# The optimal linear autoencoder and principal component analysis

## Problem

A process tool records a trace of $n$ points for each wafer. A linear autoencoder compresses the centered trace to $k$ numbers and reconstructs the trace from them.

**(a)** Express the mean squared reconstruction error through the covariance matrix of the traces.

**(b)** Find the minimum of this error over all linear encoders and decoders, and give a pair that attains it.

**(c)** Decide when the optimal product of decoder and encoder is unique, and find all optimal pairs in that case.

**(d)** Determine the optimal bias terms for traces that are not centered, and compare the monitoring statistics of the optimal autoencoder with those of principal component analysis (PCA).

**(e)** Evaluate the results for a model motor-current trace from chemical-mechanical polishing (CMP), with 60 points compressed to 4 nodes.

## Premises and conventions

**P1. Data.** A trace is a real random column vector $x$ with $n$ components, all in the same unit. It has finite second moments and is centered, so that

$$\mathbb E[x]=0,\qquad C=\mathbb E[xx^{\mathsf T}].$$

The symbol $\mathbb E$ denotes either the expectation over a population or the average over $N$ recorded traces with divisor $N$. The proof uses the linearity and positivity of $\mathbb E$, which hold in both readings. No form of distribution is assumed.

**P2. Network.** The encoder is a real $k\times n$ matrix $W$ and the decoder a real $n\times k$ matrix $D$, with $1\le k<n$. The code and the reconstruction are

$$z=Wx,\qquad \hat x=Dz=Mx,\qquad M=DW.$$

The entries of $W$ and $D$ are unconstrained and independent of each other.

**P3. Loss.** The quantity to be minimized is

$$J=\mathbb E\,\|x-Mx\|^2 ,$$

with the Euclidean norm and no penalty term. The squared error is summed over the $n$ points of a trace; the error per point is $J/n$.

**P4. Principal directions.** The matrix $C$ is symmetric, and it is positive semidefinite because $v^{\mathsf T}Cv=\mathbb E[(v^{\mathsf T}x)^2]\ge0$ for each vector $v$. By the spectral theorem it has orthonormal eigenvectors $u_1,\dots,u_n$, the principal directions, with

$$C=\sum_{i=1}^n\lambda_i\,u_iu_i^{\mathsf T},\qquad \lambda_1\ge\lambda_2\ge\dots\ge\lambda_n\ge0 .$$

The principal scores are $t_i=u_i^{\mathsf T}x$. Since $\mathbb E[t_it_m]=u_i^{\mathsf T}Cu_m$, they are uncorrelated and have variances $\lambda_i$. The matrix $U_k$ has the columns $u_1,\dots,u_k$, and $P_k=U_kU_k^{\mathsf T}$ is the orthogonal projector onto their span.

The identity matrix is written $I$, and the Frobenius norm of a matrix $X$ is defined by $\|X\|_F^2=\operatorname{tr}(XX^{\mathsf T})$.

## (a) The loss in terms of the covariance

### Step 1. Mean squared length of a linear image

Let $X$ be a fixed matrix with $n$ columns. The squared length of $Xx$ is the matrix trace of $Xxx^{\mathsf T}X^{\mathsf T}$. Taking the expectation inside this linear expression and inserting the spectral form of $C$ gives

$$\mathbb E\,\|Xx\|^2=\operatorname{tr}(XCX^{\mathsf T})=\sum_{i=1}^n\lambda_i\,\|Xu_i\|^2 .\tag{1}$$

The eigenvectors form an orthonormal basis, so $\sum_iu_iu_i^{\mathsf T}=I$ and $\sum_i\|Xu_i\|^2=\|X\|_F^2$. Replacing each eigenvalue in (1) by the smallest one yields

$$\mathbb E\,\|Xx\|^2\ge\lambda_n\|X\|_F^2\ge0 .\tag{2}$$

With $X=I-M$, equation (1) answers part (a):

$$J=\operatorname{tr}\!\left[(I-M)\,C\,(I-M)^{\mathsf T}\right].\tag{3}$$

Two sets of traces with the same covariance therefore have the same loss, and so do two networks with the same product $M$.

## (b) The minimum

The plan is to write $J$ as a constant plus two terms that cannot be negative, and then to make both terms vanish.

### Step 2. The subspace of reconstructions

Each reconstruction $Dz$ is a linear combination of the $k$ columns of $D$. Choose a subspace $\mathcal S$ of dimension $k$ that contains these columns. If they are independent, $\mathcal S$ is their span. If they are dependent, their span is extended by further directions until the dimension is $k$, so the argument covers decoders of lower rank as well.

Let the columns of $V$ be an orthonormal basis of $\mathcal S$, and let $P=VV^{\mathsf T}$ be the orthogonal projector onto $\mathcal S$. Because $V^{\mathsf T}V$ is the $k\times k$ identity,

$$P^{\mathsf T}=P,\qquad P^2=P,\qquad \operatorname{tr}P=k,\qquad PM=M .\tag{4}$$

The last relation holds because $P$ leaves each column of $D$ unchanged.

### Step 3. Orthogonal splitting of the error

Add and subtract $Px$:

$$x-Mx=(I-P)x+(P-M)x .$$

By (4), $P-M=P(I-M)$ and $(I-P)P=0$. The scalar product of the two parts is thus

$$x^{\mathsf T}(I-P)P(I-M)x=0$$

for each $x$, and their squared lengths add. The mean squared length of the first part follows from (1), the cyclic property of the matrix trace and $(I-P)^2=I-P$:

$$\mathbb E\,\|(I-P)x\|^2=\operatorname{tr}[(I-P)C]=\operatorname{tr}C-\operatorname{tr}(PC).$$

Hence

$$J=\operatorname{tr}C-\operatorname{tr}(PC)+J_{\mathrm{enc}},\qquad J_{\mathrm{enc}}=\mathbb E\,\|(P-M)x\|^2 .\tag{5}$$

The term $J_{\mathrm{enc}}$ is the cost of reconstructing a point of $\mathcal S$ other than the orthogonal projection $Px$. By (2),

$$J_{\mathrm{enc}}\ge\lambda_n\|P-M\|_F^2\ge0 .\tag{6}$$

### Step 4. The variance retained by the subspace

Define the weights

$$w_i=u_i^{\mathsf T}Pu_i=\|Pu_i\|^2 .$$

Since $\|Pu_i\|^2+\|(I-P)u_i\|^2=1$, each weight lies between 0 and 1. Their sum is the matrix trace of $P$ evaluated in the eigenvector basis. Together with the spectral form of $C$, this gives

$$0\le w_i\le1,\qquad \sum_{i=1}^nw_i=k,\qquad \operatorname{tr}(PC)=\sum_{i=1}^n\lambda_iw_i .\tag{7}$$

Now use $\operatorname{tr}C=\sum_i\lambda_i$ in (5) and separate the first $k$ eigenvalues from the rest:

$$J=\sum_{i>k}\lambda_i+J_{\mathrm{sub}}+J_{\mathrm{enc}},\qquad J_{\mathrm{sub}}=\sum_{i\le k}\lambda_i(1-w_i)-\sum_{i>k}\lambda_iw_i .\tag{8}$$

The first sum does not depend on the network. The term $J_{\mathrm{sub}}$ is determined by the choice of $\mathcal S$.

### Step 5. The subspace term is not negative

Because the weights sum to $k$, the weight missing from the leading directions equals the weight placed on the trailing ones. Call this amount $\rho$:

$$\rho=\sum_{i\le k}(1-w_i)=\sum_{i>k}w_i\ge0 .\tag{9}$$

In the first sum of $J_{\mathrm{sub}}$, each factor $1-w_i$ is nonnegative and each eigenvalue is at least $\lambda_k$. That sum is therefore at least $\lambda_k\rho$. In the second sum, each $w_i$ is nonnegative and each eigenvalue is at most $\lambda_{k+1}$. That sum is at most $\lambda_{k+1}\rho$. Subtraction gives

$$J_{\mathrm{sub}}\ge g\,\rho\ge0,\qquad g=\lambda_k-\lambda_{k+1},\tag{10}$$

where $g$ is the spectral gap at the bottleneck. Equations (6), (8) and (10) show that $J\ge\sum_{i>k}\lambda_i$ for each encoder and each decoder allowed by P2.

### Step 6. The bound is attained

Take $W=U_k^{\mathsf T}$ and $D=U_k$, so that $M=P_k$. Then $(I-M)u_i=0$ for $i\le k$ and $(I-M)u_i=u_i$ for $i>k$. Equation (1) with $X=I-P_k$ gives $J=\sum_{i>k}\lambda_i$, which is the lower bound. The answer to part (b) is

$$\boxed{\;J_{\min}=\min_{W,D}\mathbb E\,\|x-DWx\|^2=\sum_{i=k+1}^n\lambda_i,\qquad\text{attained at } DW=P_k=\sum_{i=1}^ku_iu_i^{\mathsf T}.\;}\tag{11}$$

This holds under P1 to P4, including repeated and zero eigenvalues. The reconstruction $P_kx=\sum_{i\le k}t_iu_i$ is the PCA reconstruction with $k$ components. It also follows from (11) that widening the bottleneck from $k$ to $k+1$ nodes lowers the minimum by $\lambda_{k+1}$.

## (c) Uniqueness

### Step 7. Distance from the principal projector

Both $P$ and $P_k$ are symmetric and idempotent with matrix trace $k$, and $\operatorname{tr}(PP_k)=\sum_{i\le k}w_i=k-\rho$. Therefore

$$\|P-P_k\|_F^2=\operatorname{tr}P+\operatorname{tr}P_k-2\operatorname{tr}(PP_k)=2\rho .$$

Inserting this in (10), and using (6) and (8), bounds the excess loss of an arbitrary network from below:

$$J-J_{\min}\ge\frac g2\,\|P-P_k\|_F^2+\lambda_n\|P-M\|_F^2 .\tag{12}$$

Suppose that $g>0$ and $\lambda_n>0$. At an optimum the left side is zero, so both norms on the right vanish. The first gives $P=P_k$ and the second gives $M=P$. Hence $M=P_k$.

### Step 8. Both conditions are needed

If $g=0$, exchanging $u_k$ for $u_{k+1}$ in $U_k$ gives a different projector. The discarded eigenvalues have the same sum, so this projector is a second optimum.

If $\lambda_n=0$, keep $D=U_k$ and add $u_n^{\mathsf T}$ to the first row of $W=U_k^{\mathsf T}$. The product becomes

$$M=P_k+u_1u_n^{\mathsf T}.$$

It acts like $P_k$ on $u_1,\dots,u_{n-1}$. Its different action on $u_n$ enters (1) with the factor $\lambda_n=0$, so it too is a second optimum.

Thus **the conditions $\lambda_k>\lambda_{k+1}$ and $\lambda_n>0$ together are necessary and sufficient for the optimal product to be unique.** When $C$ is formed from $N$ centered traces, these sum to zero and span at most $N-1$ dimensions. The condition $\lambda_n>0$ then requires $N\ge n+1$.

### Step 9. All optimal encoders and decoders

Let both conditions hold. From $DW=P_k$, the column space of $D$ contains $u_1,\dots,u_k$. Since $D$ has $k$ columns, they form a basis of the span of these vectors. Hence $D=U_kG$ with an invertible $k\times k$ matrix $G$.

Multiplying $U_kGW=U_kU_k^{\mathsf T}$ from the left by $U_k^{\mathsf T}$ gives $GW=U_k^{\mathsf T}$. The optimal pairs are therefore

$$D=U_kG,\qquad W=G^{-1}U_k^{\mathsf T},\qquad \det G\ne0 .\tag{13}$$

Conversely, each such pair has the product $P_k$ and is optimal. With $t=(t_1,\dots,t_k)^{\mathsf T}$ and $\Lambda_k=\operatorname{diag}(\lambda_1,\dots,\lambda_k)$, the code and its covariance are

$$z=G^{-1}t,\qquad C_z=G^{-1}\Lambda_k\,(G^{-1})^{\mathsf T}.\tag{14}$$

The loss fixes the subspace and the reconstruction, and it leaves the basis within the subspace free. The nodes of an optimal autoencoder are an invertible linear mixture of the leading scores and can be correlated with one another.

## (d) Bias terms and monitoring statistics

### Step 10. Optimal biases

Let the raw trace be $y=\mu+x$, with mean $\mu$. With constant biases in the encoder and decoder, the code is $z=Wy+b_{\mathrm{enc}}$ and the reconstruction is $\hat y=Dz+b_{\mathrm{dec}}=My+b$, where $b=Db_{\mathrm{enc}}+b_{\mathrm{dec}}$. The error is

$$y-\hat y=(I-M)x+\left[(I-M)\mu-b\right].$$

The bracket is constant and $\mathbb E[x]=0$, so the cross term has zero mean:

$$\mathbb E\,\|y-\hat y\|^2=J+\|(I-M)\mu-b\|^2 .$$

For each $M$ the best bias is $b=(I-M)\mu$, which gives $\hat y=\mu+M(y-\mu)$. The reconstruction is the same as if the mean trace were subtracted, the remainder compressed and the mean added back. The minimum loss is again (11).

The loss fixes the combination $b$ and leaves $b_{\mathrm{enc}}$ free. The choice $b_{\mathrm{enc}}=-W\mu$ and $b_{\mathrm{dec}}=\mu$ gives the best $b$ and also centers the code, since then $z=W(y-\mu)=Wx$.

### Step 11. The statistics agree with those of PCA

Keep the two conditions of Step 8, and take an optimal pair (13) with the biases $b_{\mathrm{enc}}=-W\mu$ and $b_{\mathrm{dec}}=\mu$, so that $z=Wx$. Define the residual statistic $Q$ and Hotelling's statistic $T^2$ of the code by

$$Q=\|x-DWx\|^2,\qquad T^2=z^{\mathsf T}C_z^{-1}z .$$

From (13), the residual is $(I-P_k)x=\sum_{i>k}t_iu_i$. From (14), $C_z^{-1}=G^{\mathsf T}\Lambda_k^{-1}G$ and $Gz=t$. Therefore

$$Q=\sum_{i>k}t_i^2,\qquad T^2=\sum_{i\le k}\frac{t_i^2}{\lambda_i}.\tag{15}$$

The matrix $G$ has dropped out. These are the PCA statistics, and the equalities hold for any vector presented to the trained network. With equal control limits, an optimal linear autoencoder and PCA with $k$ components raise alarms on the same wafers.

If a fault adds a fixed vector $f$ to the trace while the network stays unchanged, the cross term again has zero mean, and

$$\mathbb E[Q]=J_{\min}+\|(I-P_k)f\|^2 .$$

A fault lying in the span of $u_1,\dots,u_k$ leaves $Q$ unchanged, because $(I-P_k)f=0$.

## (e) Numerical illustration: a CMP motor-current trace

### The model and its covariance

The trace has $n$ = 60 points and the bottleneck has $k$ = 4 nodes. As an assumed model, the deviation of the motor current from its mean trace is a random-walk drift plus white sensor noise:

$$x_j=s\sum_{m=1}^j\xi_m+\sigma\,\eta_j,\qquad j=1,\dots,n .$$

The variables $\xi_m$ and $\eta_j$ are mutually uncorrelated, with zero mean and unit variance. The assumed drift step is $s$ = 0.1 A and the assumed noise level is $\sigma$ = 0.2 A. All numbers below belong to this model.

Points $j$ and $m$ share $\min(j,m)$ drift steps, so

$$C=s^2K+\sigma^2I,\qquad K_{jm}=\min(j,m),\qquad \operatorname{tr}C=\frac{n(n+1)}2\,s^2+n\sigma^2 .$$

The total variance is $\operatorname{tr}C$ = 20.70 A².

### Eigenvalues and principal directions

Write $K=LL^{\mathsf T}$, where $L$ has ones on and below the diagonal and zeros above it. The inverse of $L$ takes first differences. Hence $K^{-1}=(L^{-1})^{\mathsf T}L^{-1}$ acts on a vector $v$ as

$$(K^{-1}v)_j=2v_j-v_{j-1}-v_{j+1},\qquad v_0=0,\quad v_{n+1}=v_n .$$

The trial vector $v_j=\sin j\theta$ satisfies the first end condition and gives $(K^{-1}v)_j=4\sin^2(\theta/2)\,v_j$. The second end condition reads

$$\sin[(n+1)\theta]-\sin n\theta=2\cos\!\left[\left(n+\tfrac12\right)\theta\right]\sin\frac\theta2=0 .$$

It has $n$ roots between 0 and $\pi$, namely $\theta_i=(2i-1)\pi/(2n+1)$ for $i=1,\dots,n$. At these roots $\sin[(2n+1)\theta_i]=0$, so the squared length of the trial vector is

$$\sum_{j=1}^n\sin^2j\theta_i=\frac{2n+1}4-\frac{\sin[(2n+1)\theta_i]}{4\sin\theta_i}=\frac{2n+1}4 .$$

The matrices $K^{-1}$, $K$ and $C$ share their eigenvectors, and therefore

$$\lambda_i=\sigma^2+\frac{s^2}{4\sin^2(\theta_i/2)},\qquad (u_i)_j=\frac{2\sin j\theta_i}{\sqrt{2n+1}} .\tag{16}$$

These eigenvalues are positive and strictly decreasing in $i$. Both conditions of Step 8 hold, and the optimal product is unique.

### The minimum error

Equations (11) and (16) give the following values.

| $i$ | $\lambda_i$ (A²) | Variance retained by $i$ nodes (%) | $J_{\min}$ with $i$ nodes (A²) |
|---|---|---|---|
| 1 | 14.875 | 71.9 | 5.825 |
| 2 | 1.689 | 80.0 | 4.136 |
| 3 | 0.634 | 83.1 | 3.501 |
| 4 | 0.344 | 84.7 | 3.158 |
| 5 | 0.224 | 85.8 | 2.934 |

With four nodes, $J_{\min}$ = 3.16 A². By (16), sensor noise contributes $(n-k)\sigma^2$ = 2.24 A² to this sum, and the discarded drift modes contribute the remaining 0.92 A². The spectral gap is $g$ = 0.120 A².

### An optimal network with correlated nodes

In (13), let $G^{-1}$ be the $4\times4$ matrix with ones on and below the diagonal and zeros above it. The nodes are then the partial sums $z_m=t_1+\dots+t_m$. The decoder columns are $u_1-u_2$, $u_2-u_3$, $u_3-u_4$ and $u_4$.

Evaluating (3) for this pair gives 3.16 A², equal to $J_{\min}$. By (14), its first two nodes have the correlation coefficient $\sqrt{\lambda_1/(\lambda_1+\lambda_2)}$ = 0.948, whereas the principal scores are uncorrelated.

### A competing network of four block averages

Divide the trace into $k$ consecutive blocks of $p=n/k$ = 15 points. Let the encoder return the block means, and let the decoder hold each mean constant over its block. The product is the orthogonal projector onto traces that are constant in each block, so $M=P$ and $J_{\mathrm{enc}}=0$.

Within a block with mean $\bar x$,

$$\sum_j(x_j-\bar x)^2=\frac1p\sum_{j<m}(x_j-x_m)^2 .$$

There are $p-d$ pairs at separation $d$, and each has the mean squared difference $s^2d+2\sigma^2$. Summing over separations and blocks gives

$$J_{\mathrm{block}}=\frac kp\sum_{d=1}^{p-1}(p-d)(s^2d+2\sigma^2)=\frac{k(p^2-1)}6\,s^2+(n-k)\sigma^2 .$$

Its value is 3.73 A², which is 18 % above the minimum. The weights of Step 4 are here

$$w_i=\frac1p\sum_{\text{blocks}}\Big(\sum_{j\in\text{block}}(u_i)_j\Big)^2 ,$$

and (9) gives $\rho$ = 0.849. The excess loss of 0.575 A² exceeds the lower bound $g\rho$ = 0.101 A², in agreement with (10).

The loss of the block averages stays above the minimum at every width shown, and the difference narrows as nodes are added. The figure plots $J_{\mathrm{block}}$ and $J_{\min}$ against $k$ for $n$ = 60 points, $s$ = 0.1 A and $\sigma$ = 0.2 A; the block curve describes an actual network only where $k$ divides $n$. Both losses fall steeply over the first few nodes and then approach the contribution $(n-k)\sigma^2$ of the sensor noise, which they have in common.

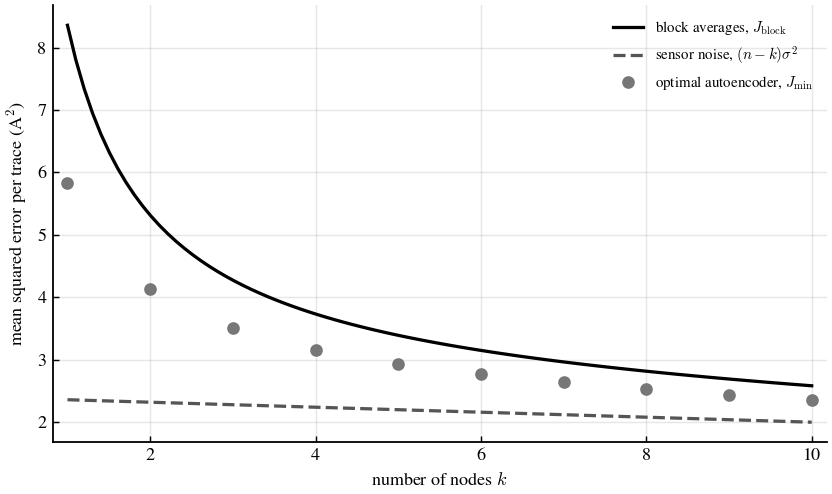

### Answer

For the model trace, the optimal linear autoencoder with 4 nodes projects onto the first four sine vectors of (16) and retains 84.7 % of the variance. Its mean squared reconstruction error is $J_{\min}=\sum_{i>4}\lambda_i$ = **3.16 A²** per trace, which corresponds to a root-mean-square error of $\sqrt{J_{\min}/n}$ = **0.229 A** per point.